Dear colleague,

The chloride gas over a growing SiGe layer fixes the germanium content of the solid with which it is in equilibrium. For the exchange reaction

$$\mathrm{Ge(s)}+\mathrm{SiCl_2(g)}\rightleftharpoons\mathrm{Si(s)}+\mathrm{GeCl_2(g)}$$

and a regular solid solution, the relation is

$$\frac{x}{1-x}=\frac{r}{K}\,\exp\!\left[-\frac{W(1-2x)}{RT}\right],\qquad r=\frac{p_{\mathrm{GeCl_2}}}{p_{\mathrm{SiCl_2}}}.\tag{1}$$

I derive it twice below, first from the Gibbs energy of solid and gas together, then by counting the states of a crystal that trades single atoms with the gas.

## Conventions

- $x$ is the atomic fraction of germanium in the solid, so silicon has the fraction $1-x$.
- The pressures in $r$ are the partial pressures in equilibrium with the solid. Other gases, such as hydrogen and HCl, may be present.
- $K$ is the equilibrium constant of the reaction as written, with the pure, unstressed crystals at the working temperature and pressure as reference states. One gas molecule stands on each side, so the standard pressure cancels and $K$ is a pure number.
- $W$ is the regular-solution parameter per mole of atoms. The excess Gibbs energy of mixing is $Wx(1-x)$ per mole, and a positive $W$ disfavours mixing.
- I take $W<2RT$ throughout. Both derivations use this condition to show that the equilibrium is unique.

## First derivation: the minimum of the Gibbs energy

Consider a closed system at fixed temperature $T$ and total pressure $P$. The solid holds $n_G$ moles of germanium and $n_S$ moles of silicon, with $n=n_G+n_S$ and $x=n_G/n$. Its Gibbs energy is

$$G_s=n_G\mu_G^\circ+n_S\mu_S^\circ+RT\left[n_G\ln\frac{n_G}{n}+n_S\ln\frac{n_S}{n}\right]+W\frac{n_Gn_S}{n}.$$

The first two terms belong to the unmixed crystals, the bracket is the ideal mixing term, and the last term is the excess energy $nWx(1-x)$.

The gas is an ideal mixture. It holds $g_G$ moles of GeCl$_2$, $g_S$ moles of SiCl$_2$ and a fixed amount of other species, $g$ moles in total. With $p_i=Pg_i/g$ and the standard pressure $p^\circ$,

$$G_g=\sum_i g_i\left[\mu_i^\circ+RT\ln\frac{p_i}{p^\circ}\right].$$

Let the reaction advance by $d\xi$ moles from left to right. Then

$$dn_G=-d\xi,\quad dn_S=+d\xi,\quad dg_G=+d\xi,\quad dg_S=-d\xi,$$

while $n$ and $g$ stay constant. This constancy makes the differentiation short.

**The solid.** The derivative of $n_G\ln(n_G/n)+n_S\ln(n_S/n)$ is $-\ln x-1+\ln(1-x)+1$, in which the ones cancel. The product $n_Gn_S$ changes at the rate $n_G-n_S$, which gives $W(n_G-n_S)/n=-W(1-2x)$. Together,

$$\frac{dG_s}{d\xi}=\mu_S^\circ-\mu_G^\circ-RT\ln\frac{x}{1-x}-W(1-2x).$$

**The gas.** The derivatives of the logarithms contribute $RT-RT=0$, and the species outside the reaction contribute nothing because $g$ is constant. What remains is

$$\frac{dG_g}{d\xi}=\mu_{\mathrm{GeCl_2}}^\circ-\mu_{\mathrm{SiCl_2}}^\circ+RT\ln r.$$

**The balance.** The four standard potentials add up to the standard Gibbs energy of reaction, $\Delta G^\circ=-RT\ln K$. Hence

$$\frac{dG}{d\xi}=-RT\ln K+RT\ln r-RT\ln\frac{x}{1-x}-W(1-2x).\tag{2}$$

At equilibrium this derivative vanishes. Division by $RT$ gives

$$\ln\frac{x}{1-x}=\ln\frac{r}{K}-\frac{W(1-2x)}{RT},\tag{3}$$

and exponentiation gives equation (1).

**Why the stationary point is a minimum.** A second differentiation gives

$$\frac{d^2G}{d\xi^2}=\frac1n\left[\frac{RT}{x(1-x)}-2W\right]+RT\left[\frac1{g_G}+\frac1{g_S}\right].$$

Since $x(1-x)\le 1/4$, the first bracket is at least $4RT-2W$, which is positive for $W<2RT$. The second bracket is positive as well. The derivative (2) therefore rises steadily with $\xi$. It runs from $-\infty$, where a product is absent, to $+\infty$, where a reactant is used up, so it has one zero, and $G$ has its minimum there.

The same inequality settles the case in which you fix $r$ and ask for $x$. Write equation (3) as

$$f(x)\equiv\ln\frac{x}{1-x}+\frac{W}{RT}(1-2x)=\ln\frac rK,\qquad f'(x)=\frac{1}{x(1-x)}-\frac{2W}{RT}>0.$$

As $x$ goes from 0 to 1, $f$ climbs from $-\infty$ to $+\infty$, so each gas ratio belongs to one composition.

### Your layer in numbers

Take a solid with $x$ = 0.3 at 700 °C, which is 973.15 K. For a model calculation I use an assumed $K$ = 2 and an assumed $W$ = 5000 J/mol. The results below are therefore those of the model. They give $W/RT$ = 0.618, which satisfies the condition $W<2RT$.

Solved for the gas ratio, equation (1) reads

$$r=K\,\frac{x}{1-x}\,\exp\!\left[\frac{W(1-2x)}{RT}\right].$$

| Quantity | Value |
|---|---|
| $r$ for an ideal solution, $W=0$ | 0.857 |
| exponential factor | 1.28 |
| $r$ for the regular solution | 1.10 |

For positive $W$ and $x<1/2$ the exponential factor exceeds one, so the gas must be richer in GeCl$_2$ than the ideal formula says. If you set the ideal ratio while the solid follows the regular model, the equilibrium composition is $x$ = 0.236, below your target. At $x=1/2$ the factor equals one, and $r=K$ whatever the value of $W$.

Equation (1), solved for the gas ratio, is plotted here against the composition of the solid at 700 °C and $K$ = 2, once with $W$ = 5000 J/mol and once with $W=0$. The regular solution needs the larger gas ratio below $x=1/2$ and the smaller one above it, and the two curves cross at $r=K$.

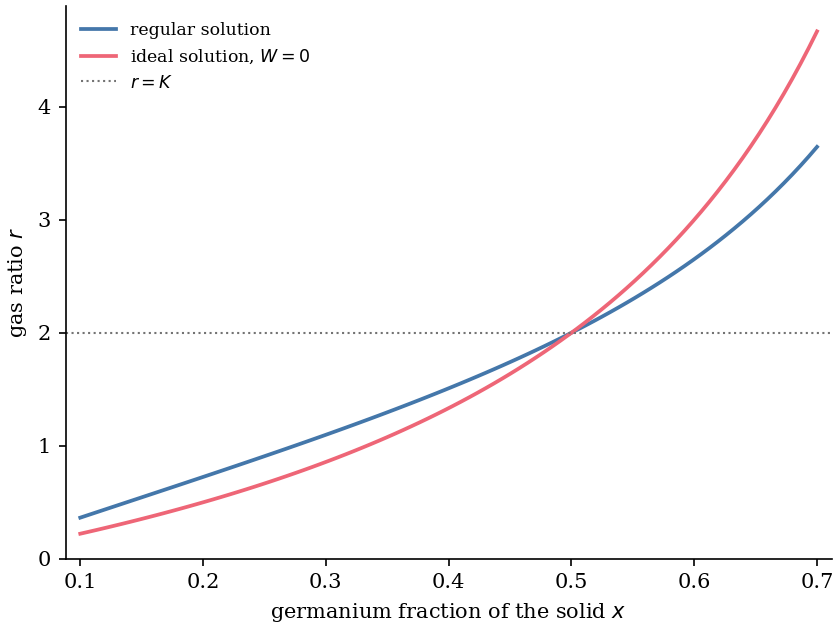

The response to a small change of the gas follows from $f'(x)$:

$$\frac{dx}{d\ln r}=\left[\frac{1}{x(1-x)}-\frac{2W}{RT}\right]^{-1}.\tag{4}$$

For your layer it is 0.284, against 0.210 for $W=0$. At a given composition, a positive $W$ makes $dx/d\ln r$ larger.

## Second derivation: counting states, one atom at a time

This route uses neither chemical potentials nor activities. It asks how probable it is that a crystal of $N$ sites holds $n$ germanium atoms; from here on $n$ is a number of atoms. The crystal and the gas share a closed box at temperature $T$, and the gas has the volume $V$.

**The energy of the crystal.** Each site has $z$ nearest neighbours, with $z=4$ in the diamond structure. The bond energies are $\epsilon_{GG}$, $\epsilon_{SS}$ and $\epsilon_{GS}$. There are $zN/2$ bonds. With atoms placed at random and $x=n/N$, the fractions of the three kinds of bond are $x^2$, $(1-x)^2$ and $2x(1-x)$. Replacing $x^2$ by $x-x(1-x)$, and $(1-x)^2$ by $(1-x)-x(1-x)$, turns the energy into

$$U(n)=\frac z2\left[n\epsilon_{GG}+(N-n)\epsilon_{SS}\right]+w\,\frac{n(N-n)}{N},$$

$$w=z\left[\epsilon_{GS}-\frac{\epsilon_{GG}+\epsilon_{SS}}2\right].$$

The first part is the energy of the unmixed crystals. The second is the energy of mixing, and per mole of atoms it has the regular form with $W=N_Aw$.

**The weight of the crystal.** Let $\phi_G$ and $\phi_S$ be the partition functions per atom of pure germanium and pure silicon, with their bond energies and vibrations included. The $n$ germanium atoms can be placed in $\binom Nn$ ways, so

$$Z(n)=\binom Nn\,\phi_G^{\,n}\,\phi_S^{\,N-n}\exp\!\left[-\frac{w\,n(N-n)}{NkT}\right].$$

**The weight of the gas.** Let the gas contain $M_G$ molecules of GeCl$_2$ and $M_S$ of SiCl$_2$, with molecular partition functions $V\zeta_G$ and $V\zeta_S$. For an ideal gas,

$$Q=\frac{(V\zeta_G)^{M_G}(V\zeta_S)^{M_S}}{M_G!\,M_S!}.$$

**One exchange.** Now let one more germanium atom enter the crystal and one silicon atom leave it. Then $n$ becomes $n+1$, $M_G$ becomes $M_G-1$, and $M_S$ becomes $M_S+1$. Four factors change:

- The number of arrangements changes by $(N-n)/(n+1)$.
- The pure-crystal factors change by $\phi_G/\phi_S$.
- The product $n(N-n)$ changes by $(n+1)(N-n-1)-n(N-n)=N-2n-1$.
- The gas changes by $(\zeta_S/\zeta_G)\,M_G/(M_S+1)$, and the volume cancels.

The probability $p(n)$ is proportional to $Z(n)Q$. For a gas that is large compared with the crystal, $M_G/(M_S+1)$ tends to $M_G/M_S=r$ and stays constant during the exchange. This gives

$$\frac{p(n+1)}{p(n)}=\frac{N-n}{n+1}\;\frac{\phi_G\zeta_S}{\phi_S\zeta_G}\;r\,\exp\!\left[-\frac{w(N-2n-1)}{NkT}\right].\tag{5}$$

**Identifying $K$.** Put two separate large crystals, one of pure germanium and one of pure silicon, in contact with the same gas. One step of the reaction removes an atom from the first crystal, adds one to the second, and turns a SiCl$_2$ into a GeCl$_2$. In a large gas the total weight changes by the factor

$$\frac{\phi_S}{\phi_G}\,\frac{\zeta_G}{\zeta_S}\,\frac1r.$$

At equilibrium this factor is one. The gas ratio that coexists with both pure solids is $K$, so

$$K=\frac{\phi_S\zeta_G}{\phi_G\zeta_S}.$$

This is the $K$ of the first derivation, since equation (2) without its two mixing terms also vanishes at $r=K$.

**The large crystal.** Insert $K$ in equation (5) and let $N$ grow at fixed $x=n/N$. The logarithm of the ratio becomes

$$h(x)=\ln\frac{1-x}{x}+\ln\frac rK-\frac{w}{kT}(1-2x).$$

For $w<2kT$, which is the condition $W<2RT$ per atom, $h$ falls steadily from $+\infty$ to $-\infty$. The probability therefore rises with $n$ up to the composition where $h=0$ and falls beyond it. Summing the logarithms of the steps from this peak $x$ to another composition $x'$ gives

$$\ln\frac{p(Nx')}{p(Nx)}=N\int_x^{x'}h(u)\,du+\text{terms that grow more slowly than }N.$$

The integral is negative on both sides of the peak. Every composition at a fixed distance from the peak thus loses its weight exponentially in $N$, and the $N+1$ possible values of $n$ cannot make up for that. The composition of the large crystal is the root of $h(x)=0$:

$$\frac{x}{1-x}=\frac rK\exp\!\left[-\frac{w(1-2x)}{kT}\right].$$

With $w/k=W/R$ this is equation (1).

### A finite crystal as a check

Applied step by step, equation (5) gives the whole distribution at constant $r$:

$$p(n)\propto\binom Nn\left(\frac rK\right)^{n}\exp\!\left[-\frac{w\,n(N-n)}{NkT}\right].$$

I summed it for a crystal of 400 sites, with the model parameters and the regular-solution gas ratio from the table. The mean germanium fraction is 0.3002, and the target was 0.3.

The width of the distribution carries information too. Near the peak, $\ln p$ is a parabola with curvature $Nh'(x)$ in the variable $x$, so the variance of the composition is

$$\sigma^2=\frac1N\left[\frac1{x(1-x)}-\frac{2W}{RT}\right]^{-1}.$$

The bracket is the one in equation (4), hence $\sigma^2=(1/N)\,dx/d\ln r$. The composition that responds strongly to the gas also fluctuates strongly. For the 400 sites the formula gives $\sigma$ = 0.0266, and the direct sum gives 0.0266.

## What each route assumes

Both routes assume that the exchange reaction is at equilibrium, that the gas is ideal, that the solid is a single uniform phase, and that $W<2RT$. Both leave out surface energy and stress.

**The first route** takes the form of the solid's Gibbs energy as given: the ideal mixing term plus $Wx(1-x)$. It doesn't ask where $W$ comes from. $W$ may depend on temperature, because the derivation holds $T$ fixed. The amount of gas may be small or large, provided that $r$ is the ratio at the end of the reaction.

This route also shows how to replace the regular model. If the excess Gibbs energy per mole is some other smooth function $g(x)$, the term $n\,g(x)$ contributes $-g'(x)$ to $dG/d\xi$, and $W(1-2x)$ in equation (3) gives way to $g'(x)$. Suppose that a coherent film on silicon stores an elastic energy $Bx^2$ per mole with $B>0$, as follows from a misfit linear in $x$ and an energy quadratic in the misfit. Then

$$f(x)+\frac{2Bx}{RT}=\ln\frac rK.$$

The left side is larger than $f(x)$ and still rises with $x$, so at the same gas ratio the coherent film takes up less germanium than the unstressed solid.

**The second route** assumes a model of the atoms:

- The energy is a sum over nearest-neighbour bonds.
- The atoms are arranged at random, so that every arrangement with the same $n$ is given the same mean energy.
- The vibrational factor of an atom doesn't depend on its neighbours.
- The exchange leaves the gas volume unchanged.
- The crystal is large, and the gas is large compared with it.

In return it derives what the first route takes as given. The ideal mixing term comes from the count of arrangements, and $W$ comes from the bond energies as $N_Aw$. With bond energies that don't depend on temperature, this $W$ is a pure energy without an excess entropy.